Three unlabelled centres in vapour-grown GaAs: arsenic excess and formation free energy from an arsine series

1. The data and what I want from them

I have five growth runs of GaAs at 650 °C (T = 923 K) that differ in the inlet pressure of arsine, p_in. The gallium precursor, with one Ga atom per molecule, enters at p_Ga = 0.2 Pa in every run, so the V/III ratio goes from 50 to 5000. For each layer I have the concentrations of three neutral point defects, labelled A, B and C. The readings are made up for this exercise and rounded to two figures. What I infer from them belongs to the model set out below, and I make no claim about real GaAs.

run   p_in (Pa)   c_A (cm⁻³)   c_B (cm⁻³)   c_C (cm⁻³)
1   10   1.8 × 10¹⁵   2.8 × 10¹³   9.6 × 10¹²
2   30   2.0 × 10¹⁵   6.2 × 10¹³   7.1 × 10¹²
3   100   3.2 × 10¹⁵   9.7 × 10¹³   4.3 × 10¹²
4   300   4.5 × 10¹⁵   1.8 × 10¹⁴   4.0 × 10¹²
5   1000   5.3 × 10¹⁵   3.8 × 10¹⁴   2.6 × 10¹²

The natural logarithm of each reading has an independent Gaussian error of standard deviation σ = 0.1, rounding included. Three further kinds of error are the same in all five runs and independent of one another. Each centre has its own calibration factor, whose logarithm is uncertain by σ_c = 0.3. Both inlet pressures share a scale factor, whose logarithm λ is uncertain by σ_λ = 0.1. The thermometer has an offset uncertain by σ_T = 5 K. Every ± below is one standard deviation.

I want the arsenic-pressure exponent of each centre, its identity, its free energy of formation, and the errors of these quantities.

2. The forward model

My premises are these. The crystal is in equilibrium with an ideal vapour at T and is the sole condensed phase. Each reading is the concentration that the neutral state of the defect had at that equilibrium. The defects are dilute and do not interact. The Gibbs energies of the solid and of its defects do not depend on pressure. Each sublattice has N sites per unit volume, and I assume the round value N = 2 × 10²² cm⁻³, which I hold fixed.

I make a defect of kind j by adding a_j arsenic atoms and b_j gallium atoms to the perfect crystal, a negative number meaning removal. The Gibbs energy of the crystal then changes by g_j, which contains the vibrational entropy and any internal degeneracy but no entropy of placement. The atoms come from reservoirs with chemical potentials μ_As and μ_Ga. A neutral defect takes no electron from the bands and gives none, so the Fermi level does not enter its cost.

Take a sublattice of M sites with n_j defects of each kind and n_h = M − Σ n_j normal sites. With k the Boltzmann constant, the quantity to minimise is

Ω = Σ n_j (g_j − a_j μ_As − b_j μ_Ga) − kT ln[M!/(n_h! Π n_j!)].

By Stirling's formula the derivative of the logarithm with respect to n_j is ln(n_h/n_j). Setting ∂Ω/∂n_j = 0 gives

n_j/n_h = exp[−(g_j − a_j μ_As − b_j μ_Ga)/kT].   (1)

In the dilute limit I replace n_h by M, so the left side becomes c_j/N, where c_j is the concentration. The relative error of this replacement is the fraction of sites occupied by defects, to which the three readings contribute at most 2.8 × 10⁻⁷ in any run.

Two equilibria fix the chemical potentials. Exchange of formula units with the crystal gives μ_Ga + μ_As = μ_s, where μ_s(T) is the Gibbs energy of the solid per GaAs pair. Exchange of As₄ molecules with the vapour gives

4μ_As = μ°(T) + kT ln(p/p°),

where p is the partial pressure of As₄ and μ° is its chemical potential at a reference pressure, which I choose as p° = 20 Pa. Eliminating μ_Ga turns the cost of a defect into g_j − b_j μ_s − (a_j − b_j)μ_As. I call ν_j = a_j − b_j the arsenic excess of the defect. Substituting μ_As into (1) gives

c_j = N exp(−G_j/kT) (p/p°)^(ν_j/4),   (2)

G_j = g_j − b_j μ_s − ν_j μ°/4.

Here G_j is the formation free energy at the reference pressure, and it is a function of temperature. The exponent m_j = ν_j/4 follows from counting atoms:

defect   a   b   ν   exponent m
arsenic vacancy V_As   −1   0   −1   −1/4
gallium vacancy V_Ga   0   −1   +1   +1/4
arsenic antisite As_Ga   +1   −1   +2   +1/2
gallium antisite Ga_As   −1   +1   −2   −1/2

No step used a property peculiar to gallium. Under the same premises, and with brackets for concentrations, a binary arsenide of any group III element therefore obeys [V_As] ∝ p^(−1/4), [V_III] ∝ p^(1/4) and [As_III] ∝ p^(1/2).

A product of concentrations in which the arsenic excesses cancel does not depend on p. The first three defects give two independent products of this kind:

[V_As][V_Ga] = N² exp(−G_S/kT),   (3)

[As_Ga][V_As]/[V_Ga] = N exp(−G_R/kT).   (4)

In (3), the Schottky product, G_S = G(V_As) + G(V_Ga) = g(V_As) + g(V_Ga) + μ_s. In (4), G_R = G(As_Ga) + G(V_As) − G(V_Ga) = g(As_Ga) + g(V_As) − g(V_Ga), the cost of moving an arsenic atom from its own site into a gallium vacancy and separating the two resulting defects. The vapour term μ° has dropped out of both, and both products depend on temperature alone.

3. From arsine to As₄

Equation (2) needs the As₄ pressure, whereas my table lists arsine. I take the arsine to decompose completely, each gallium atom to carry one arsenic atom into the solid, and the remaining arsenic to form a uniform equilibrium mixture of As₂ and As₄. I take the carrier gas to be in such excess, at fixed total pressure, that partial pressures count molecules. With p₂ the pressure of As₂, the arsenic balance and the law of mass action read

P ≡ p_in − p_Ga = 4p + 2p₂,   p₂² = K_d p.

For the dissociation constant I assume K_d = 1 Pa, with an assumed independent uncertainty σ_K = 0.7 in ln K_d. Eliminating p gives 4p₂²/K_d + 2p₂ − P = 0. Its positive root is p₂ = K_d(s − 1)/4, so that

p = K_d (s − 1)²/16,   s = √(1 + 4P/K_d).   (5)

Since ∂s/∂ln P = (s² − 1)/(2s), and since p is homogeneous of first degree in P and K_d together,

∂ln p/∂ln P = 1 + 1/s,   ∂ln p/∂ln K_d = −1/s.   (6)

The local exponent of a defect with respect to P is thus (ν/4)(1 + 1/s). It tends to ν/4 for P ≫ K_d and to ν/2 for P ≪ K_d. I convert each run with (5) and use x = ln(p/p°) as the abscissa.

run   p (Pa)   x   1/s
1   1.78   -2.418   0.158
2   6.20   -1.170   0.091
3   22.6   0.121   0.050
4   70.7   1.263   0.029
5   242   2.494   0.016

4. First inversion: exponents and identities

For one centre I write y_i = ln(c_i/N), where i now numbers the runs, and I denote a mean over the five runs by ⟨ ⟩. Equation (2) becomes the straight line

y = −G/kT + m x.

The errors of the y_i are Gaussian, independent and equal, so the most likely line is the one that minimises Σ (y_i + G/kT − m x_i)². Put d_i = x_i − ⟨x⟩ and S = Σ d_i². Setting the two derivatives to zero and using Σ d_i = 0 gives

m = Σ d_i y_i/S,   G = −kT(⟨y⟩ − m⟨x⟩).   (7)

The slope is linear in the readings, with weights d_i/S. Its variance is therefore σ² Σ d_i²/S² = σ²/S, and

σ_m = σ/√S,   σ_ν = 4σ/√S.   (8)

My runs have ⟨x⟩ = 0.058 and S = 15.0, which give σ_m = 0.026 and σ_ν = 0.10 for every centre. The fits are:

centre   fitted m   fitted ν = 4m   nearest integer
A   0.242   0.97   +1
B   0.512   2.05   +2
C   -0.261   -1.04   −1

Each fitted ν lies within one standard deviation of its nearest integer, and every other integer is at least 9.2 standard deviations away. Rounding picks a wrong integer when the error of ν exceeds 1/2 in magnitude. For the random error (8) this has the probability erfc[1/(2√2 σ_ν)] = 1.3 × 10⁻⁶ per centre.

I take the candidates to be the four defects listed in section 2. Then A is the gallium vacancy, B is the arsenic antisite and C is the arsenic vacancy.

The names depend on that list, because (2) contains a and b through their difference. The same derivation applied to interstitial sites gives ν = +1 for an arsenic interstitial (a = 1, b = 0) and ν = −1 for a gallium interstitial (a = 0, b = 1). A pressure series of any precision leaves the first indistinguishable from V_Ga and the second indistinguishable from V_As.

5. Second inversion: free energies

With the integers settled, I fix m at 1/4, 1/2 and −1/4 for A, B and C. One parameter per centre remains, and the second of equations (7) gives it, with kT = 79.6 meV. I also list c° = N exp(−G/kT), the concentration at the reference pressure.

centre   G (eV)   c° (cm⁻³)   χ²
A, V_Ga   1.249   3.0 × 10¹⁵   3.3
B, As_Ga   1.521   1.0 × 10¹⁴   3.4
C, V_As   1.758   5.0 × 10¹²   2.9

The last column is χ² = Σ (y_i − ⟨y⟩ − m d_i)²/σ², with four degrees of freedom per centre. A χ² variable with n degrees of freedom has mean n and variance 2n. The sum for the three centres is 9.6, against an expectation of 12 ± 4.9, so the three fixed exponents describe the fifteen readings within their stated scatter.

Equations (3) and (4) allow a check that uses no pressure at all and hence no part of section 3. From the first run to the last, c_A rises by a factor of 2.9 and c_C falls by a factor of 3.7. Their product is:

run   c_A c_C (cm⁻⁶)
1   1.7 × 10²⁸
2   1.4 × 10²⁸
3   1.4 × 10²⁸
4   1.8 × 10²⁸
5   1.4 × 10²⁸

The logarithm of this product has the random variance 2σ², and its scatter about its mean gives χ² = 3.4. The logarithm of c_B c_C/c_A has the random variance 3σ² and gives χ² = 5.5. Both values lie within the expected 4 ± 2.8, so both combinations are consistent with constants. The geometric mean of the five products is 1.5 × 10²⁸ cm⁻⁶, and the two free energies are G_S = 3.007 eV and G_R = 2.030 eV.

6. How the common errors reach the exponents

I write δ for the value used minus the true value, and I work to first order in all errors.

A calibration error adds one constant to all five y_i of a centre. Because Σ d_i = 0, it leaves the slope unchanged. The temperature does not appear in the first of equations (7), and I take K_d as an assumed number, not computed from the thermometer reading, with an error independent of δT. The thermometer offset therefore leaves the slope unchanged too.

Errors in the pressure scale and in K_d move the abscissae. By (6),

δx_i = (1 + 1/s_i) δλ − (1/s_i) δln K_d.   (9)

A point whose abscissa is too large by δx_i lies below the true line by m δx_i, so it acts like a reading with the error δy_i = −m δx_i. Inserting this in (7) gives δm = −m Σ d_i δx_i/S. The part of (9) that is the same in every run drops out, and what remains is

δm/m = w (δln K_d − δλ),   w = (1/S) Σ d_i/s_i.   (10)

For my runs w = −0.0284. The relative uncertainty of each exponent from this source is |w|√(σ_K² + σ_λ²) = 2.0 %. It matters most for the antisite, where it amounts to 0.040 in ν, which is still smaller than the random error σ_ν. As P/K_d grows, every 1/s_i tends to zero and so does w: a high arsine supply frees the exponents from the dissociation constant.

Had I skipped section 3 and fitted against ln p_in, error-free data would have returned m multiplied by Σ e_i x_i/Σ e_i², where e_i = ln p_in,i − ⟨ln p_in⟩. That factor is 1.064 here, so the antisite would have shown an exponent of 0.532 in place of 1/2.

7. How the errors reach the free energies

With m fixed, I differentiate the second of equations (7):

δG = −kT δ⟨y⟩ + m kT δ⟨x⟩ + (G/T) δT.   (11)

The true value meant here is G at the temperature that the crystal really had. The mean ⟨y⟩ carries the random variance σ²/5 and the calibration variance σ_c². Averaging (9) over the runs gives the variance of ⟨x⟩,

σ_x² = (1 + ⟨1/s⟩)² σ_λ² + ⟨1/s⟩² σ_K²,

and with ⟨1/s⟩ = 0.0687 this yields σ_x = 0.117. The sources are independent, so their variances add:

σ_G² = (kT)² (σ²/5 + σ_c² + m² σ_x²) + (G σ_T/T)².   (12)

The four contributions to σ_G and their sum in quadrature are, in meV:

centre   random   calibration   gas   thermometer   total
A   3.6   23.9   2.3   6.8   25.2
B   3.6   23.9   4.7   8.2   25.9
C   3.6   23.9   2.3   9.5   26.0

Calibration, which had no effect on the exponents, is the largest contribution in each row. Repeating the series reduces the random term and leaves the others as they are. Unlimited repetition would lower the total for A from 25.2 to 24.9 meV.

The three free energies share δ⟨x⟩ and δT, so for G_S and G_R I must combine the equations (11) before squaring. The gas terms cancel, because the exponents combine to 1/4 − 1/4 = 0 and to 1/2 − 1/4 − 1/4 = 0. The thermometer terms combine to G_S δT/T and G_R δT/T. The reading errors of different centres stay independent. Hence

σ(G_S)² = 2(kT)² (σ²/5 + σ_c²) + (G_S σ_T/T)²,

σ(G_R)² = 3(kT)² (σ²/5 + σ_c²) + (G_R σ_T/T)²,

which give σ(G_S) = 38 meV and σ(G_R) = 43 meV. Neither the pressure scale nor K_d enters these two values or their errors.

8. Two departures from the premises that would shift a slope

Suppose first that the temperature drifts with the arsine supply, so that run i is at T + τ d_i, and hold the x_i at their tabulated values. Define the formation enthalpy H = G − T dG/dT. Then d(−G/kT)/dT = H/(kT²), and the readings shift by δy_i = Hτ d_i/(kT²). This shift is linear in x, so it changes the slope and leaves the residuals of a free straight-line fit as they were. In terms of the temperature difference ΔT = τ(x₅ − x₁) between the last run and the first, (7) gives

δν = 4H ΔT/[kT² (x₅ − x₁)].   (13)

Data at one temperature do not determine H, so I assume H = 2 eV for this estimate. A drift of 4.7 K then shifts ν by σ_ν, and a drift of 23 K shifts it by 1/2. For that enthalpy, the identification in section 4 requires the drift across the series to stay below the second figure.

Suppose next that reading A contains an unresolved contribution from a centre with ν = 2, equal to a fraction f of the vacancy signal at p°. By (2) the reading is multiplied by 1 + f exp(x/4), so to first order in f the shift is δy_i = f exp(x_i/4). Equation (7) gives

δν = κ f,   κ = (4/S) Σ d_i exp(x_i/4) = 1.06.   (14)

Attributing the whole departure of the fitted ν of A from 1 to this cause, I find f = -0.03 ± 0.10, with the random error alone. The data are consistent with a pure signal, and they are also consistent, at two standard deviations, with an admixture as large as f = 0.17. The free energies of section 5 rest on the premise that each reading counts one kind of defect.

9. A prediction and its error

The arsenic vacancy is the rarer of the two vacancies in all five runs. Their ratio is [V_As]/[V_Ga] = (c°_C/c°_A)(p/p°)^(−1/2), so they become equally numerous at an As₄ pressure p_eq given by

ln(p_eq/p°) = 2(G_A − G_C)/kT = 2(⟨y_C⟩ − ⟨y_A⟩) + ⟨x⟩.   (15)

The last form follows from (7) and contains no temperature. Each of the two means of y enters with a factor 2, so the variance of ln p_eq is 8(σ²/5 + σ_c²) + σ_x². I obtain p_eq = 5.5 × 10⁻⁵ Pa, with a standard deviation of 0.87 in its logarithm, or a factor of 2.4 either way. This pressure lies below the range of the runs, and the prediction requires the premises of section 2 to hold down to it, including the absence of a second condensed phase.

The plot below shows the fifteen readings against the As₄ pressure, together with the lines (2) at 650 °C, drawn with the free energies of section 5 and the fixed exponents 1/4, 1/2 and −1/4 for A, B and C. The readings follow these lines over the range of the runs. The two vacancy lines cross at p_eq, which lies 4.5 decades below the lowest As₄ pressure of the series, so the prediction is a long extrapolation.

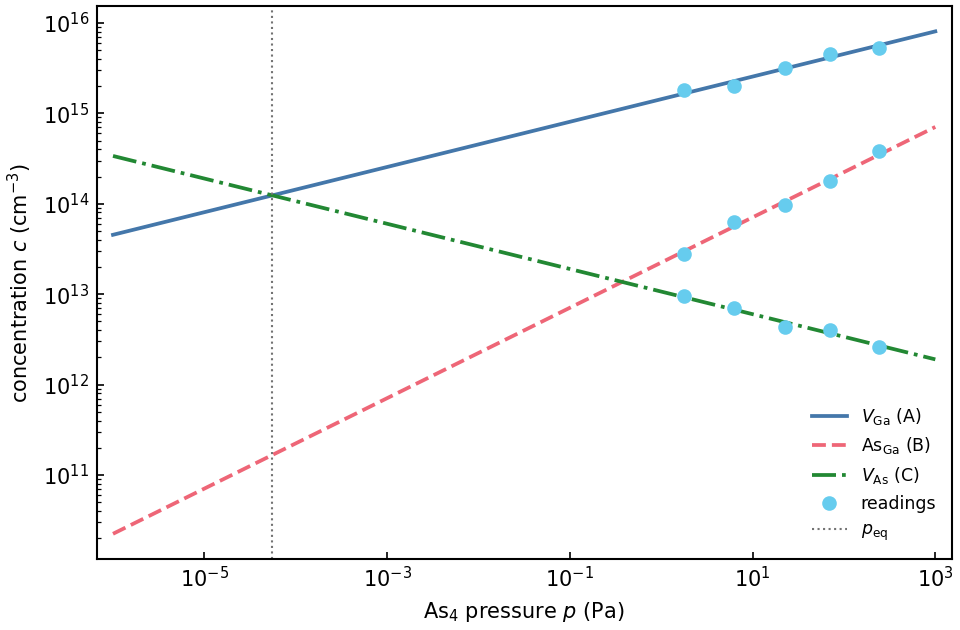

Within the model, and with the candidates restricted to vacancies and antisites, the inferred parameters at 650 °C and p° = 20 Pa are:

A = V_Ga, with c ∝ p^(1/4) and G = 1.249 ± 0.025 eV
B = As_Ga, with c ∝ p^(1/2) and G = 1.521 ± 0.026 eV
C = V_As, with c ∝ p^(−1/4) and G = 1.758 ± 0.026 eV

The vacancy product [V_As][V_Ga] is independent of the arsenic pressure, and its free energy is G_S = 3.007 ± 0.038 eV.